# Non-Gaussian fields and the Schwartz–Soffer inequality

The Schwartz–Soffer inequality assumes Gaussian random fields, whereas diluting an antiferromagnet in a uniform field produces a two-valued one. In the model below, this changes the amplitude in the inequality and preserves the bound on the exponents.

## Model and scaling premises

Take $N$ Ising spins $s_j=\pm1$ on a $d$-dimensional bipartite lattice, with

$$\mathcal H=-J\sum_{\langle ij\rangle}s_is_j-\sum_j h_js_j,\qquad J>0.$$

Angle brackets denote thermal averages, overbars denote disorder averages, and $\beta=1/k_BT$. The fields are independent, and their deviations $g_j=h_j-\overline{h_j}$ have variance $\sigma^2$. With $m_j=\langle s_j\rangle$ and $M=\sum_jm_j$, the connected and disconnected correlators at wavevector $q=0$ are

$$\chi=\frac1N\sum_j\overline{\frac{\partial M}{\partial h_j}},\qquad S_{\rm dis}=\frac{\overline{M^2}}{N}.$$

Assume a continuous transition at $T_c>0$, approached from above, with correlation length $\xi\propto(T-T_c)^{-\nu}$, $\chi\propto\xi^{2-\eta}$ and $S_{\rm dis}\propto\xi^{4-\bar\eta}$.

The premise of a zero-temperature fixed point is that a correlation volume carries a singular free energy $E\propto\xi^\theta$ with $\theta>0$. The renormalised temperature $k_BT/E$ then falls as $\xi^{-\theta}$, and the free-energy density $E/\xi^d\propto(T-T_c)^{2-\alpha}$ gives

$$2-\alpha=(d-\theta)\nu .$$

The volume has a moment $\mathcal M$ with $\mathcal M^2\sim\xi^dS_{\rm dis}$. A uniform field of order $E/\mathcal M$ reorients it, so $\xi^d\chi\sim\mathcal M^2/E$. Hence $S_{\rm dis}/\chi\propto\xi^\theta$ and

$$\theta=2+\eta-\bar\eta .$$

If barriers grow as $\xi^\psi$, the Arrhenius law gives a relaxation time with $\ln\tau\propto\xi^\psi/T$. This is singular at $T=0$, so temperature is dangerously irrelevant. Setting $\psi=\theta$ adds the premise that barriers scale like $E$.

## Where the Gaussian assumption enters

Let $G=\sum_jg_j$, so that $\overline{G^2}=N\sigma^2$, and define $K$ by $\overline{GM}=KN\sigma^2\chi$. The Cauchy–Schwarz inequality $(\overline{GM})^2\le\overline{G^2}\;\overline{M^2}$ becomes

$$S_{\rm dis}\ge K^2\sigma^2\chi^2. \tag{1}$$

The distribution enters through $K$. For Gaussian fields, integration by parts gives $\overline{g_jM}=\sigma^2\,\overline{\partial M/\partial h_j}$, so $K=1$. Comparing powers of $\xi$ in (1) then yields $4-\bar\eta\ge2(2-\eta)$, or $\bar\eta\le2\eta$.

## Dropping the assumption

Consider an antiferromagnet of moments $\mu$ in a uniform field $B$, with a fraction $x<1/2$ of the moments removed at random. Reversing the spins on one sublattice makes the exchange ferromagnetic and the fields

$$h_j=\zeta_j\,\mu B\,n_j .$$

Here $\zeta_j=\pm1$ labels the sublattice, and $n_j$ is 0 with probability $x$ and 1 otherwise. Our model keeps these fields and leaves the bonds undiluted. Its variance is $\sigma^2=x(1-x)(\mu B)^2$, and we write $\delta=\beta\mu B>0$.

Fix every field except $h_j$. Summing over the other spins gives

$$m_j=\zeta_j\tanh(w+\delta n_j),\qquad M=a+b\,m_j,$$

where $w$, $a$ and $b$ are independent of $n_j$. The second relation holds because the conditional mean of $\sum_is_i$ is linear in the two-valued $s_j$. For $J>0$ the Fortuin–Kasteleyn–Ginibre inequality makes connected correlations non-negative, so $b>0$.

Averaging over $n_j$ alone gives

$$\overline{g_jM}=b\,x(1-x)\,\mu B\,[\tanh(w+\delta)-\tanh w],$$

$$\overline{\partial M/\partial h_j}=\beta b\,[(1-x)\,\mathrm{sech}^2(w+\delta)+x\,\mathrm{sech}^2w]. \tag{2}$$

The first expression divided by $\sigma^2$ times the second is

$$R(w)=\frac{\sinh\delta}{\delta\,[(1-x)r+x/r]},\qquad r=\frac{\cosh w}{\cosh(w+\delta)}.$$

Thus $K$ is the mean of $R$ over sites and over the remaining fields, taken with the positive weights (2).

At any field, the ratio $r$ lies between $e^{-\delta}$ and $e^{\delta}$. The function $(1-x)r+x/r$ is convex, and for $x<1/2$ it is largest at the upper end of this interval. Therefore

$$K\ge R_{\min}=\frac{\tanh\delta}{\delta\,[1+(1-2x)\tanh\delta]}=1-(1-2x)\delta+O(\delta^2).$$

The parameter $\delta$ contains the physical temperature, which stays at $T_c>0$ while the renormalised one flows to zero. So $R_{\min}$ remains positive as $\xi\to\infty$, and (1) still gives $\bar\eta\le2\eta$, equivalently $\theta\ge2-\eta$.

## Size in the neutron line shape

Take the energy-integrated intensity per site to be $S(q)=\overline{\langle|s_q|^2\rangle}$, with $s_q=N^{-1/2}\sum_js_je^{-i\mathbf q\cdot\mathbf r_j}$ and $q$ measured from the antiferromagnetic Bragg point. The fluctuation–response relation gives $S(0)=k_BT\chi+S_{\rm dis}$. For $q\xi\lesssim1$, assume the form

$$S(q)=\frac{A_1}{1+q^2\xi^2}+\frac{A_2}{(1+q^2\xi^2)^2},$$

with $A_1=k_BT\chi$ and $A_2=S_{\rm dis}$. Inequality (1) puts a floor under the ratio of amplitudes:

$$\frac{A_2}{A_1^2}\ge R_{\min}^2\,x(1-x)\,\delta^2 .$$

Gaussian fields of equal variance give the floor $x(1-x)\delta^2$. The fractional reduction is $1-R_{\min}^2$, or $2(1-2x)\delta$ to first order.

We represent $\mathrm{Fe}_{0.85}\mathrm{Zn}_{0.15}\mathrm{F}_2$ by this model with $x$ = 0.15, an assumed moment of 4 $\mu_B$ and an assumed temperature of 60 K. The resulting numbers are the model's.

| $B$ (T) | $\delta$ | Gaussian floor | Corrected floor | Reduction, first order (%) | Reduction, full (%) |
|---|---|---|---|---|---|
| 1 | 0.0448 | 2.56 × 10⁻⁴ | 2.40 × 10⁻⁴ | 6.27 | 6.11 |
| 3 | 0.134 | 0.00230 | 0.00190 | 18.8 | 17.4 |
| 7 | 0.313 | 0.0125 | 0.00799 | 43.9 | 36.2 |

The last column limits how far $A_2/A_1^2$ can fall below the Gaussian floor.

A two-site system, with one site on each sublattice and $J\to\infty$, shows that it can fall below. There $M=2\tanh[\delta(n_1-n_2)]$ is proportional to $G$, so (1) is an equality, with

$$K=\frac{\tanh\delta}{\delta\,[1-2x(1-x)\tanh^2\delta]} .$$

At 3 T this pair has $K$ = 0.9986 and lies 0.29% below the Gaussian floor. At the same field and temperature, the shortfall for any lattice size and any $J>0$ is at most 17.4%.

Compared with the limit $1-R_{\min}^2$, the pair's shortfall stays small at all the fields plotted, here for $x$ = 0.15, a moment of 4 $\mu_B$ and a temperature of 60 K. The limit rises linearly at weak fields and then bends below its first-order form $2(1-2x)\delta$. At 7 T it reaches 36.2%, while the pair lies only 1.6% below the Gaussian floor.

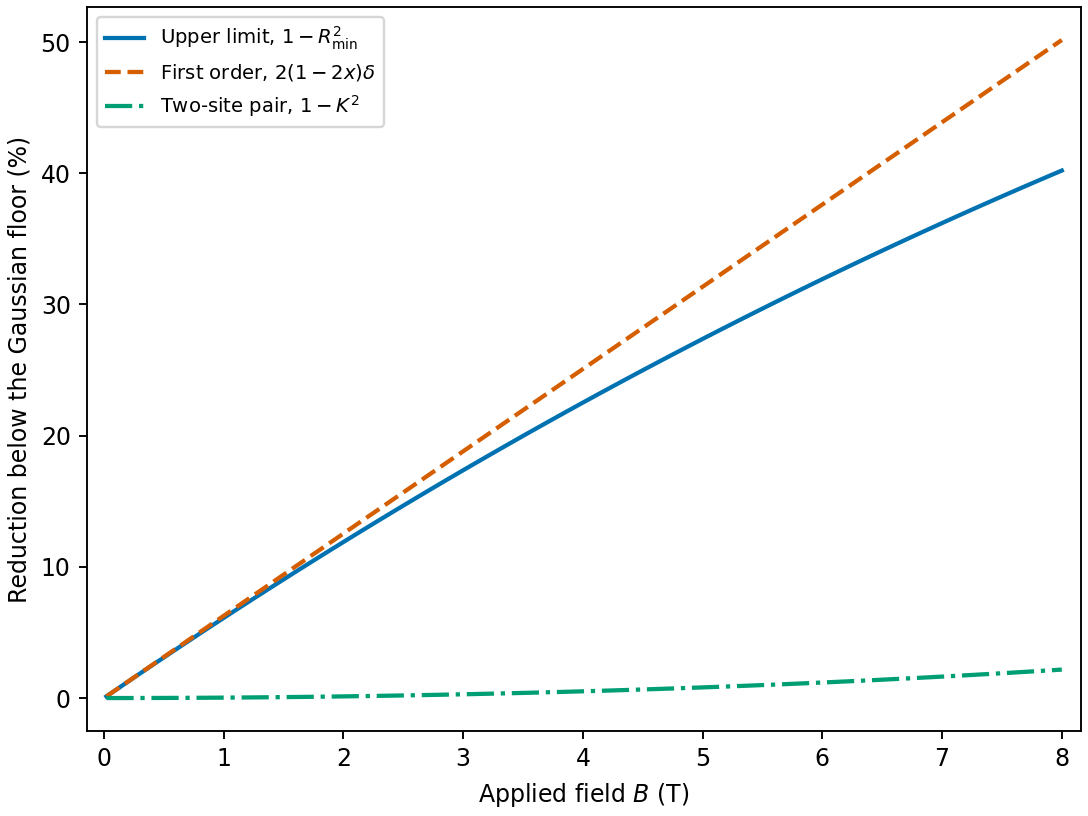

